Suppose you're designing a GaAs quantum well for an experiment at liquid-helium temperature, and your simulation code treats exchange in the local density approximation, LDA. Exchange is the energy electrons gain because those of equal spin keep apart; LDA estimates it from the density at each point, as if that point sat in a uniform three-dimensional gas. You can live with a 10 % error in this energy, and you want the well as narrow as possible. How narrow may it be?

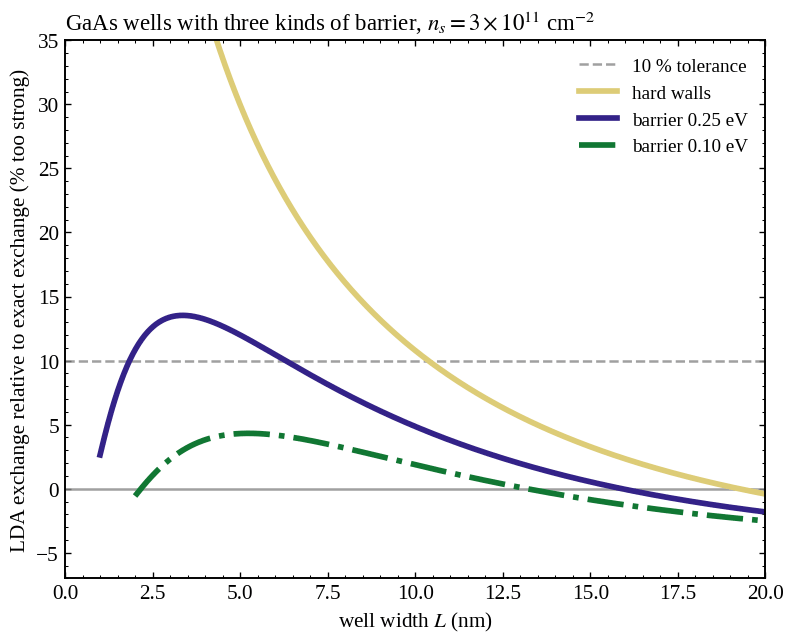

Height on this plot is how much LDA overstates exchange, compared with the exact exchange energy of the same electron states. All the electrons share the lowest level across the well. Your tolerance is the dashed line.

Start with the yellow curve, for walls that no electron can enter. Follow it from 10 nm to 5 nm: the excess climbs from about 11 % to 30 %, so the ratio of LDA to exact exchange grows by $1.30/1.11 \approx 1.17$. Now, LDA exchange per electron goes as the cube root of the density. Halving the width with the same electrons per area doubles the density, so LDA grows by $2^{1/3} \approx 1.26$. Divide the two, $1.26/1.17$, and you find that exact exchange has grown by only 7 or 8 %. The electrons are still spread out in the plane, and squeezing them across it brings them little closer together. LDA sees only the rising density.

Your well has real barriers, though. For AlGaAs, 0.25 eV is a reasonable height, so move to the dark blue curve. Coming from the right, it climbs more gently, then turns over. As the well narrows, more of each electron's wave leaks into the barriers, and the density stops following the width. The leak protects LDA from the runaway you see in yellow.

The blue curve meets the dashed line twice, and you have to pick one. Look at the slopes. At the left crossing the curve is steep, so a small error in width changes the answer noticeably. The electrons there also live largely in the barriers, and the calculation leaves out the electrostatic pull between them and the donors, which matters most when they are so loosely held. Take the right crossing. Go straight down to the axis: that is your minimum width. Had you designed with the hard-wall curve, you would have made the well about 4 nm wider than necessary.

I would add half a nanometre to what you just read. The slope there is roughly 1.5 percentage points per nanometre, so this buys you a little under one point. You want that margin because the calculation gives the electron the same mass in barrier and well; in AlGaAs it is heavier, which changes the leakage.

What if your tolerance is 5 %? With the blue barrier, slide down to that height and you land at about 10 nm. If you need a narrower well than that, change the material instead: less aluminium gives a lower barrier. The green curve, at 0.10 eV, stays under 5 % at every width drawn. You pay in confinement, since a lower barrier lets more of the electron out.

Green offers something else if you plan a series of samples. Between 4 and 7 nm its top is nearly flat, at about 4 %. Divide every LDA exchange energy in that range by 1.04, and within this model the remaining error is about half a per cent or less. A steady error can be corrected with one number.

So, for this electron density: with 0.25 eV barriers and a 10 % tolerance, use the right-hand blue crossing plus half a nanometre. For 5 % in a well of 5 nm, choose the 0.10 eV barrier. And budget for correlation separately; these percentages concern exchange alone.